\section{Gate-oxide field clamped by Fowler--Nordheim antenna current}

An ion beam that delivers net positive charge to a conductor wired to a gate raises the gate potential until the oxide passes the charge on by tunnelling. The oxide field then stops rising. This page computes that clamped field for a power MOSFET with a thick gate oxide.

\subsection{Problem}

A flat conducting pad, the antenna, lies on field oxide and is connected to the gate of a power MOSFET. Its collecting area is $R$ times the gate-oxide area. During a beam pulse it collects a constant net current density $J_n$, counted positive for positive charge arriving and already including secondary and neutralising electrons. The gate itself collects no current. The silicon is grounded.

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Value \\
\hline
Gate-oxide thickness & $t$ & 50 nm \\
Antenna area ratio & $R$ & 500 \\
Net collected current density & $J_n$ & 50 $\mu$A/cm$^2$ \\
Field-oxide thickness under the pad & $t_f$ & 1000 nm \\
Pulse length & $t_p$ & 20 ms \\
Design limit for the oxide field & $F_{\mathrm{lim}}$ & 9 MV/cm \\
Tunnel barrier (assumed) & $\phi$ & 3 eV \\
Tunnelling mass ratio (assumed) & $m_{\mathrm{ox}}/m_e$ & 0.4 \\
Relative permittivity, both oxides (assumed) & $\varepsilon_r$ & 4 \\
\end{tabular}
\end{center}

Find:
\begin{enumerate}
\item the steady oxide field $F_s$ and the voltage across the gate oxide;
\item the change in both when the antenna ratio is doubled;
\item the antenna ratio that puts the steady field at $F_{\mathrm{lim}}$;
\item whether the pulse is long enough for the field to reach 99 percent of $F_s$, starting from an uncharged gate.
\end{enumerate}

\subsection{Conventions and model}

The field $F$ is positive when it points from the gate into the silicon, and $q>0$ is the elementary charge. Electrons therefore tunnel from the silicon to the gate, while conventional current flows from the gate to the silicon. Current densities through the gate oxide refer to the gate-oxide area.

The gate oxide holds no trapped charge, so its field is uniform and its voltage is $Ft$. The silicon surface is modelled as a free-electron emitter at zero temperature, with electron mass $m_e$ and with $\phi$ measured from its Fermi level. Image-force lowering is left out, and the field oxide carries no current. Since $\phi$, $m_{\mathrm{ox}}$ and $\varepsilon_r$ are assumed, the numerical results belong to this model.

\subsection{Step 1: the tunnelling law}

An electron at the Fermi level meets a barrier of height $\phi-qFx$ at depth $x$ in the oxide. The barrier ends at $x=\phi/(qF)$, provided that this distance is shorter than $t$. The WKB transmission, with unit prefactor, is $\exp(-G)$, where
\begin{equation}
G=\frac{2}{\hbar}\int_0^{\phi/(qF)}\sqrt{2m_{\mathrm{ox}}(\phi-qFx)}\,dx
=\frac{4\sqrt{2m_{\mathrm{ox}}}\,\phi^{3/2}}{3\hbar qF}\equiv\frac{B}{F}.
\label{eq:wkb}
\end{equation}

An electron whose energy of motion normal to the surface lies $E$ below the Fermi level meets the barrier $\phi+E$. To first order in $E$, its exponent is $B/F+cE$, with
\begin{equation}
c=\frac{\partial G}{\partial\phi}=\frac{2\sqrt{2m_{\mathrm{ox}}\phi}}{\hbar qF}.
\end{equation}
The transmission is taken to depend on this normal energy alone. At a given $E$, the occupied transverse states fill a disc of area $2\pi m_eE/\hbar^2$ in wave-vector space. Summing over them, with two spin states, and extending the energy integral to infinity gives
\begin{equation}
J=\frac{q m_e}{2\pi^2\hbar^3}\,e^{-B/F}\int_0^\infty E\,e^{-cE}\,dE
=\frac{q m_e}{2\pi^2\hbar^3c^2}\,e^{-B/F}.
\end{equation}
Inserting $c$ produces the Fowler--Nordheim law,
\begin{equation}
J_{\mathrm{FN}}(F)=AF^2e^{-B/F},\qquad
A=\frac{q^3m_e}{16\pi^2\hbar\,m_{\mathrm{ox}}\phi}.
\label{eq:fn}
\end{equation}

For the assumed barrier and mass, the two coefficients are
\begin{equation}
A=1.28\ \mu\mathrm{A/V^2},\qquad
B=224\ \mathrm{MV/cm}.
\end{equation}
The units close: $A F^2$ has units $(\mathrm{A/V^2})(\mathrm{V/cm})^2=\mathrm{A/cm^2}$, and $B/F$ is a pure number.

\subsection{Step 2: the steady current}

Let $S$ be the gate-oxide area. The antenna collects the current $J_nRS$. In the steady state the charge on the gate and antenna is constant, so the same current crosses the gate oxide:
\begin{equation}
J=\frac{J_nRS}{S}=RJ_n
=500\times 50\ \mu\mathrm{A/cm^2}
=25\ \mathrm{mA/cm^2}.
\label{eq:balance}
\end{equation}

\subsection{Step 3: solving for the field}

The steady field satisfies $J=AF_s^2e^{-B/F_s}$. Define the pure number $u=B/(2F_s)$. Then $F_s=B/(2u)$, and
\begin{equation}
J=\frac{AB^2}{4u^2}e^{-2u}
\quad\Longrightarrow\quad
u^2e^{2u}=\frac{AB^2}{4J}.
\end{equation}
Both $u$ and $J$ are positive, so the positive square root applies:
\begin{equation}
u e^u=z,\qquad z=\frac{B}{2}\sqrt{\frac{A}{J}}.
\end{equation}
The principal Lambert function $W_0$ is the inverse of $ue^u$ for $u\ge 0$. Hence $u=W_0(z)$ and
\begin{equation}
F_s=\frac{B}{2W_0\!\left[\displaystyle\frac{B}{2}\sqrt{\frac{A}{RJ_n}}\right]}.
\label{eq:clamp}
\end{equation}

There is one such field for each positive current, because
\begin{equation}
\frac{dJ_{\mathrm{FN}}}{dF}=A(2F+B)e^{-B/F}>0
\qquad (F>0).
\end{equation}
The oxide thickness does not appear in the formula for $F_s$. At fixed $A$, $B$ and $J$, a thicker oxide takes a proportionally larger voltage at the same field.

\subsection{Step 4: field and voltage}

The argument of the Lambert function is
\begin{equation}
z=\frac{224\ \mathrm{MV/cm}}{2}
\sqrt{\frac{1.28\ \mu\mathrm{A/V^2}}{25\ \mathrm{mA/cm^2}}}
=8.05 \times 10^{5}.
\end{equation}
The square root has the unit cm/V, which cancels the unit of $B$. The function value is $u=W_0(z)=11.18$, so
\begin{equation}
F_s=\frac{224\ \mathrm{MV/cm}}{2\times 11.18}
=10.0\ \mathrm{MV/cm}.
\end{equation}
The voltage across the gate oxide is
\begin{equation}
V_{\mathrm{ox}}=F_st
=10.0\ \mathrm{MV/cm}\times 50\ \mathrm{nm}
=50.2\ \mathrm{V}.
\end{equation}

Two checks follow. First, putting the field back into the tunnelling law gives $AF_s^2=1.29 \times 10^{8}\ \mathrm{A/cm^2}$ and $e^{-B/F_s}=1.93 \times 10^{-10}$. Their product is $25\ \mathrm{mA/cm^2}$, the current required by the balance. Second, the tunnelling distance $\phi/(qF_s)$ is 2.99 nm, shorter than the oxide thickness, so the barrier is triangular as Step 1 requires.

\subsection{Step 5: doubling the antenna ratio}

Taking the logarithm of the tunnelling law and differentiating gives
\begin{equation}
d\ln J=\left(2+\frac{B}{F}\right)d\ln F
\quad\Longrightarrow\quad
\frac{d\ln F_s}{d\ln R}=\frac{1}{2+B/F_s}
=0.0410.
\end{equation}
The large value of $B/F_s$, here 22.4, is what makes the field insensitive to the antenna ratio.

For a finite change, the Lambert formula is used again. Doubling $R$ divides $z$ by $\sqrt2$, and the new field is
\begin{equation}
F_s'=\frac{B}{2W_0(z/\sqrt2)}
=10.3\ \mathrm{MV/cm}.
\end{equation}
Field and voltage both rise by 2.92 percent. The new oxide voltage is 51.6 V, while the tunnelling current has doubled.

\subsection{Step 6: antenna ratio for a chosen field}

When the field is prescribed, no inversion is needed. The current balance and the tunnelling law give
\begin{equation}
R_{\mathrm{lim}}=\frac{A F_{\mathrm{lim}}^2}{J_n}e^{-B/F_{\mathrm{lim}}}.
\end{equation}
At $F_{\mathrm{lim}}=9$ MV/cm, the permitted tunnelling current density is 1.53 mA/cm$^2$. Division by $J_n=50\ \mu\mathrm{A/cm^2}$ yields
\begin{equation}
R_{\mathrm{lim}}=30.6.
\end{equation}
Lowering the field by 10.3 percent thus requires the antenna ratio to fall by a factor of 16.3. The same steepness that clamps the field makes a reduction of the antenna area a weak way to lower it.

Step 6 is illustrated by the plot of the steady field $F_s$ against the antenna ratio $R$ on a logarithmic axis, with $J_n=50\ \mu\mathrm{A/cm^2}$, $\phi=3$ eV and $m_{\mathrm{ox}}/m_e=0.4$ held fixed. The curve meets the design limit at $R_{\mathrm{lim}}$, far to the left of the given ratio. Across the whole range shown, the field rises only from 8.64 to 11.4 MV/cm.

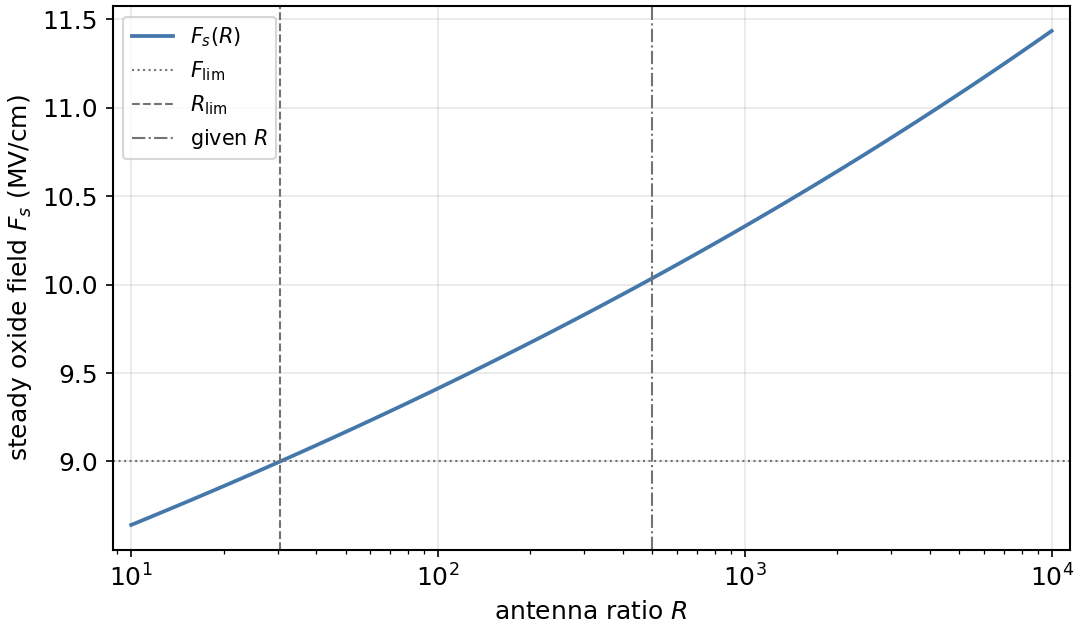

\subsection{Step 7: time to reach the clamp}

The gate and the pad are treated as parallel-plate capacitors at the same voltage $Ft$, with no fringing field. Their total charge per unit gate-oxide area is
\begin{equation}
\sigma=\left(\frac{\varepsilon_r\varepsilon_0}{t}
+R\frac{\varepsilon_r\varepsilon_0}{t_f}\right)Ft
=\varepsilon_r\varepsilon_0\kappa F,\qquad
\kappa=1+\frac{Rt}{t_f}=26.
\end{equation}
Charge conservation then reads
\begin{equation}
\varepsilon_r\varepsilon_0\kappa\frac{dF}{dt'}=RJ_n-J_{\mathrm{FN}}(F),
\end{equation}
where $t'$ is time. Since $J_{\mathrm{FN}}$ increases with $F$, the right side is positive below $F_s$ and negative above it. The steady field is therefore stable.

Set $x=F/F_s$ and $b=B/F_s$. Dividing the tunnelling law by its steady value gives $J_{\mathrm{FN}}/J=x^2e^{-b(1/x-1)}$. Starting from $F=0$, the time to reach the fraction $x_e=0.99$ is
\begin{equation}
t_e=\frac{\varepsilon_r\varepsilon_0\kappa F_s}{RJ_n}
\int_0^{x_e}\frac{dx}{1-x^2e^{-b(1/x-1)}}.
\end{equation}
The prefactor is 3.70 ms: charge per area divided by current per area gives a time. Numerical integration gives 1.05 for the integral, and hence
\begin{equation}
t_e=3.88\ \mathrm{ms}.
\end{equation}
This is shorter than the pulse of 20 ms. For the rest of the pulse the field stays between $x_eF_s$ and $F_s$, so the steady value describes the oxide stress during that time.

\subsection{Answers}

\begin{enumerate}
\item The steady field is 10.0 MV/cm, with 50.2 V across the gate oxide.
\item Doubling the antenna ratio raises both by 2.92 percent.
\item A steady field of 9 MV/cm corresponds to an antenna ratio of 30.6.
\item The field reaches 99 percent of its steady value after 3.88 ms, within the pulse.
\end{enumerate}